\section*{Problem}

A two-dimensional electron gas lies in GaN at a $c$-plane AlGaN/GaN interface. The interface is at $z=0$, GaN fills $z>0$, and $z$ runs along the $c$ axis. The in-plane wave vector has magnitude $k$, $e>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$. The spin-orbit energy is
\begin{equation}
H_{\rm so}=\bigl[\alpha+\gamma(b_0k_z^2-k^2)\bigr](k_y\sigma_x-k_x\sigma_y),\qquad \gamma>0,\quad b_0>0,
\label{hso}
\end{equation}
with $k_z=-i\,\partial/\partial z$ and with $\alpha,\gamma,b_0$ independent of density. One subband is occupied, at temperature $T=0$. Its envelope is the Fang--Howard function
\begin{equation}
\psi(z)=\sqrt{b^3/2}\;z\,e^{-bz/2}\quad(z>0),\qquad \psi(z)=0\quad(z\le 0).
\label{fh}
\end{equation}
The electric field vanishes deep in the GaN.

(a) Show by two methods that the spin splitting at the Fermi level vanishes at the sheet density
\begin{equation}
n_s=\frac{1}{2\pi}\left[\frac{\alpha}{\gamma}+b_0\langle k_z^2\rangle\right],\qquad
\langle k_z^2\rangle=\frac{b^2}{4},\qquad b^3=\frac{33\,m e^2 n_s}{8\,\varepsilon\hbar^2}.
\label{result}
\end{equation}

(b) Find how many solutions \eqref{result} has, and evaluate the density for a model channel tuned by a gate from 0.05 to 0.2 nm$^{-2}$ (with $1~\mathrm{nm^{-2}}=10^{14}~\mathrm{cm^{-2}}$).

\section*{Preliminaries for both methods}

The function \eqref{fh} is normalised and vanishes at $z=0$, so integration by parts gives
\begin{equation}
\langle k_z^2\rangle=\int_0^\infty \psi'^2\,dz
=\frac{b^3}{2}\int_0^\infty\Bigl(1-\frac{bz}{2}\Bigr)^2e^{-bz}dz
=\frac{b^2}{2}\Bigl(1-1+\frac12\Bigr)=\frac{b^2}{4}.
\label{kz}
\end{equation}
To first order in the spin-orbit energy, $k_z^2$ in \eqref{hso} is replaced by this mean. With
\begin{equation}
A=\frac{\hbar^2}{2m},\qquad c=\alpha+\gamma b_0\langle k_z^2\rangle,\qquad f(k)=c-\gamma k^2,
\end{equation}
the in-plane Hamiltonian, measured from the subband edge, is
\begin{equation}
H=Ak^2+f(k)\,(k_y\sigma_x-k_x\sigma_y).
\label{h2}
\end{equation}
Because $(k_y\sigma_x-k_x\sigma_y)^2=k^2$, the matrix in brackets has eigenvalues $\pm k$. The two helicity branches are
\begin{equation}
E_\pm(k)=Ak^2\pm k f(k),
\label{branches}
\end{equation}
and their signed splitting is $\Delta(k)=E_+-E_-=2kf(k)$. The model is used for $k<A/\gamma$.

The fraction of the electrons beyond $z$ is
\begin{equation}
P(z)=\int_z^\infty\psi^2dz'=e^{-bz}\Bigl(1+bz+\frac{b^2z^2}{2}\Bigr).
\label{P}
\end{equation}
Since the field vanishes deep in the GaN, Gauss's law gives the field and the slope of the electron's Hartree energy $V$:
\begin{equation}
F(z)=\frac{e n_s}{\varepsilon}P(z),\qquad V'(z)=eF(z)=\frac{e^2n_s}{\varepsilon}P(z).
\label{field}
\end{equation}

\section*{First method: degenerate Fermi circle and least energy}

\textbf{Step 1: the wave vector.} If the branches meet at the Fermi level at $k_0>0$, then $2k_0f(k_0)=0$, so
\begin{equation}
k_0^2=\frac{c}{\gamma}=\frac{\alpha}{\gamma}+b_0\langle k_z^2\rangle .
\label{k0}
\end{equation}
A solution requires the right-hand side to be positive.

\textbf{Step 2: the density.} At $k_0$ both branches have the energy $E_F=Ak_0^2$. Inserting $c=\gamma k_0^2$ in \eqref{branches} and factorising gives
\begin{equation}
E_\pm(k)-E_F=(k^2-k_0^2)(A\mp\gamma k).
\label{factor}
\end{equation}
For $k<A/\gamma$ the second factor is positive. Both branches therefore lie below $E_F$ for $k<k_0$ and above it for $k>k_0$, provided that $k_0<A/\gamma$. Each fills the same disc, with one state per area $4\pi^2$ of $k$ space and per unit area of the channel:
\begin{equation}
n_s=2\,\frac{\pi k_0^2}{4\pi^2}=\frac{k_0^2}{2\pi}.
\label{count}
\end{equation}
Equations \eqref{k0} and \eqref{count} give the first formula in \eqref{result}. The splitting inside the disc does not change the count, since \eqref{factor} includes it.

\textbf{Step 3: the confinement.} The parameter $b$ follows from the least total energy at fixed $n_s$. The kinetic energy per electron along $z$ is $\hbar^2\langle k_z^2\rangle/2m=\hbar^2b^2/8m$. The field at $z<0$ is set by $n_s$ and by the fixed charges, so its energy does not depend on $b$. The field energy in the GaN, per electron, is
\begin{equation}
\frac{1}{n_s}\int_0^\infty\frac{\varepsilon F^2}{2}\,dz
=\frac{e^2n_s}{2\varepsilon}\int_0^\infty P^2dz .
\end{equation}
With $t=bz$,
\begin{equation}
\int_0^\infty P^2dz=\frac1b\int_0^\infty e^{-2t}\Bigl(1+2t+2t^2+t^3+\frac{t^4}{4}\Bigr)dt
=\frac{1}{b}\Bigl(\frac12+\frac12+\frac12+\frac38+\frac{3}{16}\Bigr)=\frac{33}{16\,b}.
\label{P2}
\end{equation}
The part of the energy per electron that depends on $b$ is thus
\begin{equation}
u(b)=\frac{\hbar^2b^2}{8m}+\frac{33\,e^2n_s}{32\,\varepsilon b}.
\end{equation}
Setting $u'(b)=0$ gives
\begin{equation}
\frac{\hbar^2b}{4m}=\frac{33\,e^2n_s}{32\,\varepsilon b^2}
\quad\Longrightarrow\quad
b^3=\frac{33\,me^2n_s}{8\,\varepsilon\hbar^2}.
\label{b1}
\end{equation}
Since $u''(b)>0$ for $b>0$, this is the minimum. All of \eqref{result} is now established.

\section*{Second method: separation of Fermi contours and force balance}

\textbf{Step 1: two contours at a common energy.} Let the branches $E_+$ and $E_-$ fill discs of radii $k_+$ and $k_-$, both below $A/\gamma$. No equality of the radii is presupposed. The total density is
\begin{equation}
n_s=\frac{k_+^2+k_-^2}{4\pi}.
\label{sum}
\end{equation}
Both contours have the same Fermi energy, $E_+(k_+)=E_-(k_-)$, so
\begin{equation}
A(k_-^2-k_+^2)=c(k_++k_-)-\gamma(k_+^3+k_-^3).
\end{equation}
Division by $k_++k_->0$ yields
\begin{equation}
A(k_--k_+)=c-\gamma(k_+^2-k_+k_-+k_-^2).
\label{div}
\end{equation}

\textbf{Step 2: eliminate the radii.} Put $d=k_--k_+$. From \eqref{sum}, $2k_+k_-=4\pi n_s-d^2$, and therefore
\begin{equation}
k_+^2-k_+k_-+k_-^2=4\pi n_s-\frac{4\pi n_s-d^2}{2}=2\pi n_s+\frac{d^2}{2}.
\end{equation}
Equation \eqref{div} becomes
\begin{equation}
d\left(A+\frac{\gamma d}{2}\right)=c-2\pi\gamma n_s .
\label{sep}
\end{equation}
Both radii lie between 0 and $A/\gamma$, so $|d|<A/\gamma$ and the bracket exceeds $A/2$. The separation $d$ thus has the sign of the right-hand side and vanishes if and only if
\begin{equation}
n_s=\frac{c}{2\pi\gamma}=\frac{1}{2\pi}\left[\frac{\alpha}{\gamma}+b_0\langle k_z^2\rangle\right].
\end{equation}
When the contours coincide, the two branches have equal energy at the Fermi wave vector, which is the vanishing of the splitting.

\textbf{Step 3: the confinement.} A bound state of $-(\hbar^2/2m)\psi''+V\psi=E\psi$ with $\psi(0)=0$ obeys a balance between quantum pressure and force. Multiply the equation by $z\psi'$ and integrate by parts. The boundary terms vanish at $z=0$ and at infinity, leaving
\begin{equation}
\frac{\hbar^2}{4m}\langle k_z^2\rangle-\frac12\langle V\rangle-\frac12\langle zV'\rangle=-\frac E2 .
\end{equation}
Inserting $E=\hbar^2\langle k_z^2\rangle/2m+\langle V\rangle$ gives the virial relation
\begin{equation}
\frac{\hbar^2}{m}\langle k_z^2\rangle=\langle zV'\rangle .
\label{virial}
\end{equation}
This relation is imposed on \eqref{fh} to fix $b$. From \eqref{P} and \eqref{field},
\begin{equation}
\langle zV'\rangle=\frac{e^2n_s}{\varepsilon}\int_0^\infty zP\psi^2dz
=\frac{e^2n_s}{2\varepsilon b}\int_0^\infty e^{-2t}\Bigl(t^3+t^4+\frac{t^5}{2}\Bigr)dt .
\end{equation}
The last integral is $3/8+3/4+15/16=33/16$, hence
\begin{equation}
\frac{\hbar^2b^2}{4m}=\frac{33\,e^2n_s}{32\,\varepsilon b}
\quad\Longrightarrow\quad
b^3=\frac{33\,me^2n_s}{8\,\varepsilon\hbar^2}.
\end{equation}
The second method has reproduced \eqref{result}.

\section*{Part (b): solving for the density}

Equation \eqref{result} contains $n_s$ on both sides. Define
\begin{equation}
C=\frac{33\,me^2}{8\,\varepsilon\hbar^2},\qquad Q=\frac{b_0C^{2/3}}{4},\qquad x=n_s^{1/3}.
\end{equation}
Then $b_0\langle k_z^2\rangle=Qx^2$, and the condition is the cubic equation
\begin{equation}
g(x)=2\pi x^3-Qx^2=\frac{\alpha}{\gamma},\qquad x>0.
\label{cubic}
\end{equation}
The function $g$ falls from 0 to its minimum at $x=Q/3\pi$, where $g=-Q^3/27\pi^2$, and then rises without bound. The positive solutions are therefore:
\begin{itemize}
\item $\alpha>0$: one solution;
\item $\alpha=0$: one solution, $n_s=(Q/2\pi)^3$;
\item $-Q^3/27\pi^2<\alpha/\gamma<0$: two solutions;
\item $\alpha/\gamma=-Q^3/27\pi^2$: one double solution;
\item $\alpha/\gamma<-Q^3/27\pi^2$: none.
\end{itemize}

For two solutions, put $a=-\alpha/\gamma$ and $x=1/y$. The cubic becomes $ay^3-Qy+2\pi=0$. The substitution $y=2\sqrt{Q/3a}\,\cos\theta$ and the identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ give the lower density
\begin{equation}
n_s=\left(\frac{3a}{4Q}\right)^{3/2}\frac{1}{\cos^3\theta},\qquad
\theta=\frac13\arccos\left(-\frac{3\pi}{Q}\sqrt{\frac{3a}{Q}}\right).
\label{closed}
\end{equation}
Here $\pi/6<\theta<\pi/3$. Replacing $\theta$ by $\theta-2\pi/3$ gives a smaller positive cosine and hence the higher density.

\textbf{Model values.} The static permittivity of GaN along $c$ is $\varepsilon_r=10.4$ (compiled value, Ioffe Institute, 300 K), and the model keeps it at $T=0$. The other parameters are assumed: $m=0.2\,m_e$, $\alpha=-0.3$ meV\,nm, $\gamma=0.3$ meV\,nm$^3$ and $b_0=4$. The densities below belong to this model channel.

The ratio $\alpha/\gamma=-1$ nm$^{-2}$ lies between the minimum $-Q^3/27\pi^2=-1.33$ nm$^{-2}$ and zero, so there are two solutions:
\begin{equation}
n_s=0.130~\mathrm{nm^{-2}}\qquad\text{and}\qquad n_s=0.859~\mathrm{nm^{-2}}.
\end{equation}
The first lies within the gate range and the second above it. The first also satisfies $k_0<A/\gamma$, as the filling argument requires. The table gives the self-consistent confinement and the signed splitting $\Delta$ at $k=\sqrt{2\pi n_s}$.

\begin{center}
\begin{tabular}{cccc}
$n_s$ (nm$^{-2}$) & $b$ (nm$^{-1}$) & $\langle k_z^2\rangle$ (nm$^{-2}$) & $\Delta$ (meV)\\
\hline
0.05 & 0.980 & 0.240 & $-0.119$\\
0.130 & 1.35 & 0.454 & 0\\
0.2 & 1.56 & 0.605 & $0.111$
\end{tabular}
\end{center}

The splitting changes sign across the solution, so the two helicities exchange their order at the Fermi level. Self-consistency is essential here: with $\langle k_z^2\rangle$ frozen at its value for the lower end of the gate range, \eqref{result} would give the negative density $-0.00623$ nm$^{-2}$ and hence no solution.

The self-consistent splitting crosses zero twice, upwards within the gate range and downwards well above it. The curve shows $\Delta$ at $k=\sqrt{2\pi n_s}$ against the sheet density, from the lower end of the gate range upwards, with $\alpha=-0.3$ meV\,nm, $\gamma=0.3$ meV\,nm$^3$, $b_0=4$, $m=0.2\,m_e$ and $\varepsilon_r=10.4$ held fixed. Between the two solutions $\Delta$ is positive, and outside them it is negative.

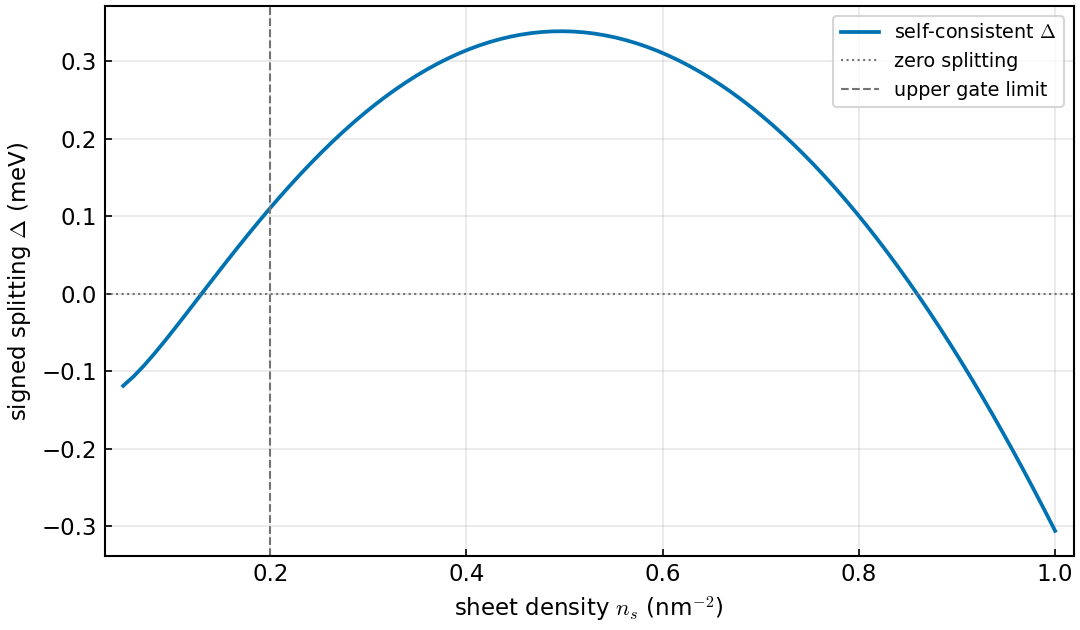

\section*{What each route assumes}

\textbf{Both routes} assume a parabolic in-plane mass, one occupied subband, $T=0$, a hard wall at $z=0$, the Fang--Howard form, and a Hartree potential with zero field deep in the GaN. They take $\alpha$, $\gamma$ and $b_0$ as constants, treat the spin-orbit energy to first order in the subband, and leave out its effect on $b$.

\textbf{The first route} assumes that the branches meet at the Fermi level and that $k_0<A/\gamma$; the filling of two equal discs then follows. It fixes $b$ by minimising the total energy within the family \eqref{fh}, without requiring that $\psi$ solve the Schr\"odinger equation.

\textbf{The second route} assumes that each helicity fills one disc of radius below $A/\gamma$, but not that the discs are equal. It fixes $b$ by imposing on \eqref{fh} the virial relation of a bound state in the Hartree potential, without using a minimum of the total energy.